# Margin comments on the onset pH of the Cu₂O wedge

**The statement annotated.** In the potential–pH diagram of copper, the Cu/Cu²⁺ line and the Cu/Cu₂O line meet at

$$\mathrm{pH}^*=\frac{E_1-E_2}{s}-\frac12\log_{10}a,\qquad s=\frac{RT\ln 10}{F},\tag{1}$$

and Cu₂O has a stability field only above this pH. Here $E_1$ and $E_2$ are the standard potentials of the couples Cu₂O/Cu and Cu²⁺/Cu at the absolute temperature $T$, and $a$ is the activity of the free Cu²⁺ ion. $R$ is the gas constant, $F$ is the Faraday constant, and $\ln 10$ = 2.303.

### 1. Beside “diagram”: what is held fixed

The derivation rests on these premises.

- The diagram describes equilibrium at uniform temperature and standard pressure.
- Cu and Cu₂O are pure bulk solids of unit activity, with no surface or strain term in their Gibbs energies. Water has unit activity too.
- A solute $j$ has the chemical potential $\mu_j=\mu_j^\circ+RT\ln a_j$, referred to an ideal solution of 1 mol/kg. The pH is $-\log_{10}a_{\mathrm H}$, with $a_{\mathrm H}$ the proton activity at the bath temperature.
- The bath and the electrode act as reservoirs. They impose the pH, the activity $a$ and the electrode potential $E$ independently of one another.
- Copper can take three forms: the metal, Cu₂O and dissolved Cu²⁺. Comment 8 admits further forms.

### 2. Beside “potential”: where its zero lies

We measure $E$ against the standard hydrogen electrode at the temperature of the bath. The electrostatic potential of the solution is set to zero, a choice that cancels from every reaction balanced in charge.

At the reference electrode the reaction $\mathrm{H^++e^-\to\tfrac12H_2}$ is in equilibrium with protons and hydrogen in their standard states. Its electrons therefore have the electrochemical potential $\tfrac12\mu^\circ_{\mathrm{H_2}}-\mu^\circ_{\mathrm{H^+}}$. A mole of electrons carries the charge $-F$, so in an electrode at potential $E$

$$\mu_e=\tfrac12\mu^\circ_{\mathrm{H_2}}-\mu^\circ_{\mathrm{H^+}}-FE.\tag{2}$$

### 3. Beside “standard potentials”: which reactions they belong to

Both couples are written as two-electron reductions:

$$\mathrm{Cu_2O+2H^++2e^-\to 2Cu+H_2O},\tag{R1}$$

$$\mathrm{Cu^{2+}+2e^-\to Cu}.\tag{R2}$$

Their standard Gibbs energies are taken with all activities equal to one and with $E=0$ in (2). They define $E_1$ and $E_2$:

$$\Delta G_1^\circ=2\mu^\circ_{\mathrm{Cu}}+\mu^\circ_{\mathrm{H_2O}}-\mu^\circ_{\mathrm{Cu_2O}}-\mu^\circ_{\mathrm{H_2}}=-2FE_1,$$

$$\Delta G_2^\circ=\mu^\circ_{\mathrm{Cu}}+2\mu^\circ_{\mathrm{H^+}}-\mu^\circ_{\mathrm{Cu^{2+}}}-\mu^\circ_{\mathrm{H_2}}=-2FE_2.$$

Each is thus the Gibbs energy of a complete cell reaction, the reduction of the oxide or of the ion by hydrogen.

The potential $E_1$ belongs to the reaction written with protons. The ionisation of water has the standard Gibbs energy $Fs\,\mathrm pK_w$, where $K_w$ is the ionic product and $\mathrm pK_w=-\log_{10}K_w$. Adding this ionisation twice to (R1) gives $\mathrm{Cu_2O+H_2O+2e^-\to2Cu+2OH^-}$, whose standard potential $E_{1b}$ obeys $-2FE_{1b}=-2FE_1+2Fs\,\mathrm pK_w$. A potential given in that alkaline form enters (1) as $E_1=E_{1b}+s\,\mathrm pK_w$.

### 4. Beside “line”: why one slopes and the other is flat

Insert the solute potentials and (2) into the two reactions. Each consumes two electrons and so gains the term $+2FE$:

$$\Delta G_1=-2FE_1-2RT\ln a_{\mathrm H}+2FE,$$

$$\Delta G_2=-2FE_2-RT\ln a+2FE.$$

The definition of $s$ gives $RT\ln a_{\mathrm H}=-Fs\,\mathrm{pH}$ and $RT\ln a=Fs\log_{10}a$. Hence

$$\Delta G_1=2F(E-E_{\mathrm{ox}}),\qquad E_{\mathrm{ox}}=E_1-s\,\mathrm{pH},\tag{3}$$

$$\Delta G_2=2F(E-E_{\mathrm{ion}}),\qquad E_{\mathrm{ion}}=E_2+\frac s2\log_{10}a.\tag{4}$$

The conditions $\Delta G_1=0$ and $\Delta G_2=0$ are the two Nernst lines. The Cu/Cu₂O line $E=E_{\mathrm{ox}}$ has the slope $-s$, because (R1) consumes one proton per electron. The Cu/Cu²⁺ line $E=E_{\mathrm{ion}}$ is horizontal, because (R2) contains no proton and $a$ is fixed. Below either line the corresponding $\Delta G$ is negative, and reduction to the metal is favoured.

### 5. Beside “meet”: the crossing

Since $s>0$, the two slopes differ and the lines cross at one point. Setting $E_{\mathrm{ox}}=E_{\mathrm{ion}}$ gives

$$E_1-s\,\mathrm{pH}^*=E_2+\frac s2\log_{10}a.$$

Solving for $\mathrm{pH}^*$ yields (1). The crossing lies at the potential $E^*=E_{\mathrm{ion}}$. At any other pH, subtraction of (3) from (4) gives the separation of the lines,

$$E_{\mathrm{ion}}-E_{\mathrm{ox}}=s\,(\mathrm{pH}-\mathrm{pH}^*).\tag{5}$$

A change of reference electrode adds the same constant to $E_1$ and $E_2$. It shifts $E^*$ by that constant and leaves $\mathrm{pH}^*$ unchanged.

### 6. Beside “only above”: the proof that a field opens

To decide stability, compare the three forms at equal amounts of copper. Let $g$ be the Gibbs energy needed to make a form from one mole of metal, with water, protons and electrons exchanged with the reservoirs. Making the ion reverses (R2). Making the oxide reverses half of (R1), since Cu₂O holds two copper atoms. Thus

$$g_{\mathrm{Cu}}=0,\qquad g_{\mathrm{ox}}=-F(E-E_{\mathrm{ox}}),\qquad g_{\mathrm{ion}}=-2F(E-E_{\mathrm{ion}}).\tag{6}$$

Transferring copper to a form of lower $g$ lowers the total Gibbs energy. The stability field of a form is therefore the region where its $g$ is strictly the lowest. In the field of Cu²⁺, both solids can lower the Gibbs energy by dissolving into a bath of activity $a$.

The oxide has to meet two conditions. The first, $g_{\mathrm{ox}}<g_{\mathrm{Cu}}$, means $E>E_{\mathrm{ox}}$. The second, $g_{\mathrm{ox}}<g_{\mathrm{ion}}$, means $E-E_{\mathrm{ox}}>2(E-E_{\mathrm{ion}})$, which rearranges to $E<E_{\mathrm{up}}$ with

$$E_{\mathrm{up}}=2E_{\mathrm{ion}}-E_{\mathrm{ox}}=2E_2-E_1+s\,\mathrm{pH}+s\log_{10}a.\tag{7}$$

This is the Nernst line of $\mathrm{2Cu^{2+}+H_2O+2e^-\to Cu_2O+2H^+}$, which is twice (R2) minus (R1). Its standard potential, $2E_2-E_1$, is fixed by the other two.

The oxide is stable in the interval $E_{\mathrm{ox}}<E<E_{\mathrm{up}}$. By (5) and (7), the height of that interval is

$$W=E_{\mathrm{up}}-E_{\mathrm{ox}}=2(E_{\mathrm{ion}}-E_{\mathrm{ox}})=2s\,(\mathrm{pH}-\mathrm{pH}^*).\tag{8}$$

Three cases follow.

- For $\mathrm{pH}<\mathrm{pH}^*$, $W$ is negative and no potential meets both conditions. The metal borders directly on the field of Cu²⁺.
- For $\mathrm{pH}=\mathrm{pH}^*$, all three lines pass through $E^*$, where the three forms coexist.
- For $\mathrm{pH}>\mathrm{pH}^*$, the oxide has a field between edges of slope $-s$ and $+s$.

The field is thus a wedge with its tip at $(\mathrm{pH}^*,E^*)$, symmetric about the continuation of the Cu/Cu²⁺ line. This proves the second half of the statement.

### 7. Beside the factor ½: the reaction at the tip

Subtracting (R2) from (R1) cancels the electrons and leaves the disproportionation of the oxide:

$$\mathrm{Cu_2O+2H^+\to Cu+Cu^{2+}+H_2O}.\tag{R3}$$

From (3), (4) and (5), its Gibbs energy is

$$\Delta G_3=\Delta G_1-\Delta G_2=2Fs\,(\mathrm{pH}-\mathrm{pH}^*).\tag{9}$$

The potential has dropped out. Below $\mathrm{pH}^*$ the oxide can lower the Gibbs energy by turning into metal and ions without exchanging charge with the electrode. This is why no choice of $E$ stabilises it there.

The standard Gibbs energy of (R3) is $\Delta G_3^\circ=-2F(E_1-E_2)$. Its equilibrium constant $K$, equal to $a/a_{\mathrm H}^2$ at equilibrium, then satisfies

$$\log_{10}K=\frac{2(E_1-E_2)}{s},\qquad \mathrm{pH}^*=\tfrac12\left(\log_{10}K-\log_{10}a\right).\tag{10}$$

The factor ½ records that two protons are consumed per ion released. A tenfold decrease of $a$ raises $\mathrm{pH}^*$ by half a unit and lowers $E^*$ by $s/2$. The tip slides along the Cu/Cu₂O line, which does not depend on $a$.

### 8. Beside “stability field”: what further species can change

Each further form of copper adds one inequality that $g_{\mathrm{ox}}$ must satisfy. An added inequality cannot enlarge the field, so $\mathrm{pH}>\mathrm{pH}^*$ remains necessary. Whether it remains sufficient depends on the competitor.

Take pure solid CuO, and let $K_s$ be the equilibrium constant of $\mathrm{CuO+2H^+\to Cu^{2+}+H_2O}$. The Gibbs energy of this dissolution is $g_{\mathrm{ion}}-g_{\mathrm{CuO}}=RT\ln[a/(a_{\mathrm H}^2K_s)]$, so

$$g_{\mathrm{CuO}}=g_{\mathrm{ion}}+2Fs\,(\mathrm{pH}_c-\mathrm{pH}),\qquad \mathrm{pH}_c=\tfrac12\left(\log_{10}K_s-\log_{10}a\right).$$

Below $\mathrm{pH}_c$, CuO lies above the ion in $g$ and imposes nothing new. Above $\mathrm{pH}_c$, the condition $g_{\mathrm{ox}}<g_{\mathrm{CuO}}$ is the stricter one and reads $E<E_{\mathrm{up}}-2s(\mathrm{pH}-\mathrm{pH}_c)$. Combining the two ranges with (8) gives

$$W=2s\left[\min(\mathrm{pH},\mathrm{pH}_c)-\mathrm{pH}^*\right].\tag{11}$$

The wedge therefore survives if and only if $\mathrm{pH}_c>\mathrm{pH}^*$. This is the condition $K_s>K$, which does not contain $a$. When it holds, the tip stays at $\mathrm{pH}^*$, and beyond $\mathrm{pH}_c$ the wedge continues as a band of constant height.

### 9. Beside “activity”: free ion and total copper

Let $m$ be the total molality of dissolved copper, $f$ the fraction present as free Cu²⁺, and $\gamma$ the activity coefficient of that ion. Then $a=\gamma fm/m^\circ$, with $m^\circ$ = 1 mol/kg, and (1) becomes

$$\mathrm{pH}^*=\frac{E_1-E_2}{s}-\frac12\log_{10}\frac{m}{m^\circ}-\frac12\log_{10}(\gamma f).$$

At fixed $m$ and $\gamma$, a ligand that lowers $f$ moves the onset to higher pH. If $\gamma$ or $f$ depends on pH or potential, it is to be evaluated at the tip, and the relation becomes an implicit equation for $\mathrm{pH}^*$.

### 10. Beside $T$: temperature enters twice

The slope $s$ is proportional to $T$, and the standard potentials depend on $T$ as well. At constant pressure $d\Delta G_i^\circ/dT=-\Delta S_i^\circ$, so for $i=1,2$

$$\theta_i=\frac{dE_i}{dT}=\frac{\Delta S_i^\circ}{2F}.$$

Here $\Delta S_i^\circ$ is the standard entropy of the complete cell reaction of comment 3, hydrogen included.

We add the premise that both cell reactions have zero heat-capacity change between a reference temperature $T_0$ and $T$. Since $d\Delta S_i^\circ/dT=\Delta C_{p,i}^\circ/T$, the coefficients $\theta_i$ are then constant:

$$E_i(T)=E_i(T_0)+\theta_i\,(T-T_0).\tag{12}$$

Write $D=E_1(T_0)-E_2(T_0)$, $\theta=\theta_1-\theta_2$ and $s_0=s(T_0)$. At fixed $a$, equations (1) and (12) give

$$\mathrm{pH}^*(T)-\mathrm{pH}^*(T_0)=D\left(\frac1s-\frac1{s_0}\right)+\frac{\theta\,(T-T_0)}{s}.\tag{13}$$

The first term comes from the change of slope, the second from the correction of the potentials.

To find the direction of the total shift, use $\Delta G_3^\circ=-2F[D+\theta(T-T_0)]$. It gives $\Delta S_3^\circ=2F\theta$ and

$$\Delta H_3^\circ=\Delta G_3^\circ+T\Delta S_3^\circ=-2F(D-\theta T_0).\tag{14}$$

The first term of (1) equals $-\Delta G_3^\circ/(2RT\ln10)$. Substituting $\Delta G_3^\circ=\Delta H_3^\circ-T\Delta S_3^\circ$ and differentiating at fixed $a$ yields the van 't Hoff form

$$\frac{d\,\mathrm{pH}^*}{dT}=\frac{\Delta H_3^\circ}{2RT^2\ln10}.\tag{15}$$

Heating lowers the onset pH if (R3) is exothermic and raises it if (R3) is endothermic.

### 11. Beside the result: a bath at 60 °C

Consider a model copper line in a cleaning bath at $T$ = 333.15 K, with pH 4 and $\log_{10}a$ = −4. The reference temperature is $T_0$ = 298.15 K, or 25 °C. The following are assumed parameters, so the results are those of the model:

- $E_1(T_0)$ = 0.47 V and $E_2(T_0)$ = 0.34 V;
- $\theta_1$ = −0.45 mV/K and $\theta_2$ = 0.01 mV/K;
- $\log_{10}K_s$ = 6 at the bath temperature.

Equations (1), (4), (10) and (12) give, for the same $a$ at both temperatures:

| Quantity | 25 °C | 60 °C |
|---|---|---|
| $s$ (mV) | 59.16 | 66.10 |
| $E_1$ (mV) | 470.00 | 454.25 |
| $E_2$ (mV) | 340.00 | 340.35 |
| $\log_{10}K$ | 4.395 | 3.446 |
| $E^*$ (mV) | 221.7 | 208.1 |
| $\mathrm{pH}^*$ | 4.197 | 3.723 |

By (14), $\Delta H_3^\circ$ = -51.6 kJ/mol, so heating lowers the onset. The shift is -0.474 pH units. In (13) the slope contributes -0.231 and the corrected potentials contribute -0.244, which is more than half of the total.

In the hot bath $K_s>K$, so the wedge survives the competition from CuO. It widens up to $\mathrm{pH}_c$ = 5.00, where its height reaches 169 mV.

The bath pH of 4 lies between the two onsets in the table. At the reference temperature and this pH, (9) gives $\Delta G_3$ = -2.25 kJ/mol, and Cu₂O is unstable at every potential. At 60 °C the onset has fallen to $\mathrm{pH}^*$ = 3.72, and $\Delta G_3$ = 3.53 kJ/mol is positive. The oxide on the model line is then stable from 189.8 mV to 226.4 mV against the standard hydrogen electrode at that temperature, a window of 36.6 mV.

The highest potential at which Cu is stable, and the highest at which either Cu or Cu₂O is stable, are plotted against pH for $T$ = 333.15 K and $\log_{10}a$ = −4. Below $\mathrm{pH}^*$ both curves follow the horizontal Cu/Cu²⁺ line at 208.1 mV; above it they part into $E_{\mathrm{ox}}$ and $E_{\mathrm{ox}}+W$ and enclose the field of Cu₂O. The bath lies just inside the tip of this wedge, which widens up to $\mathrm{pH}_c$, where competition from CuO turns it into a band of constant height 169 mV.

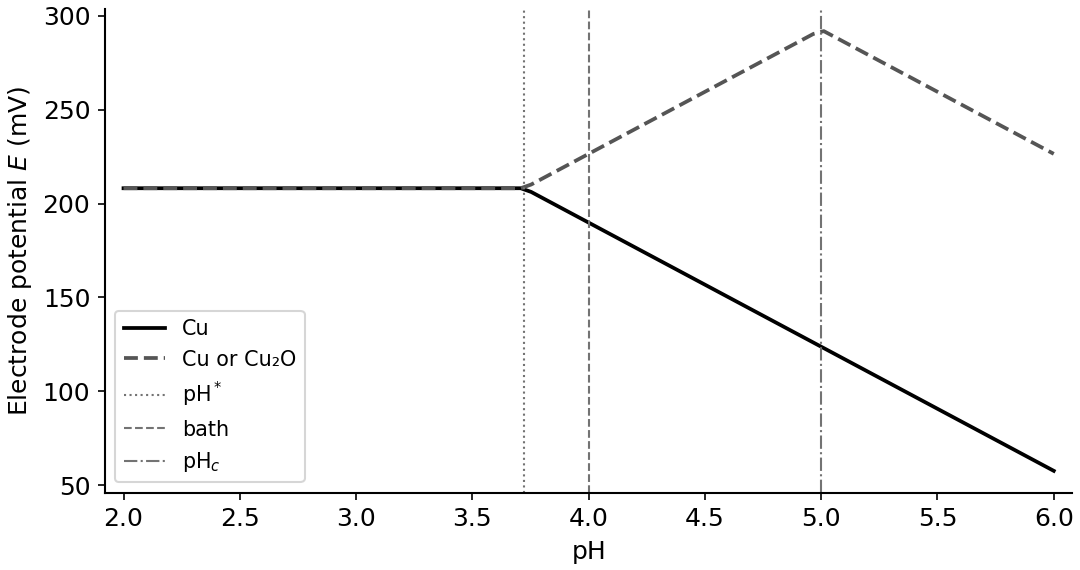

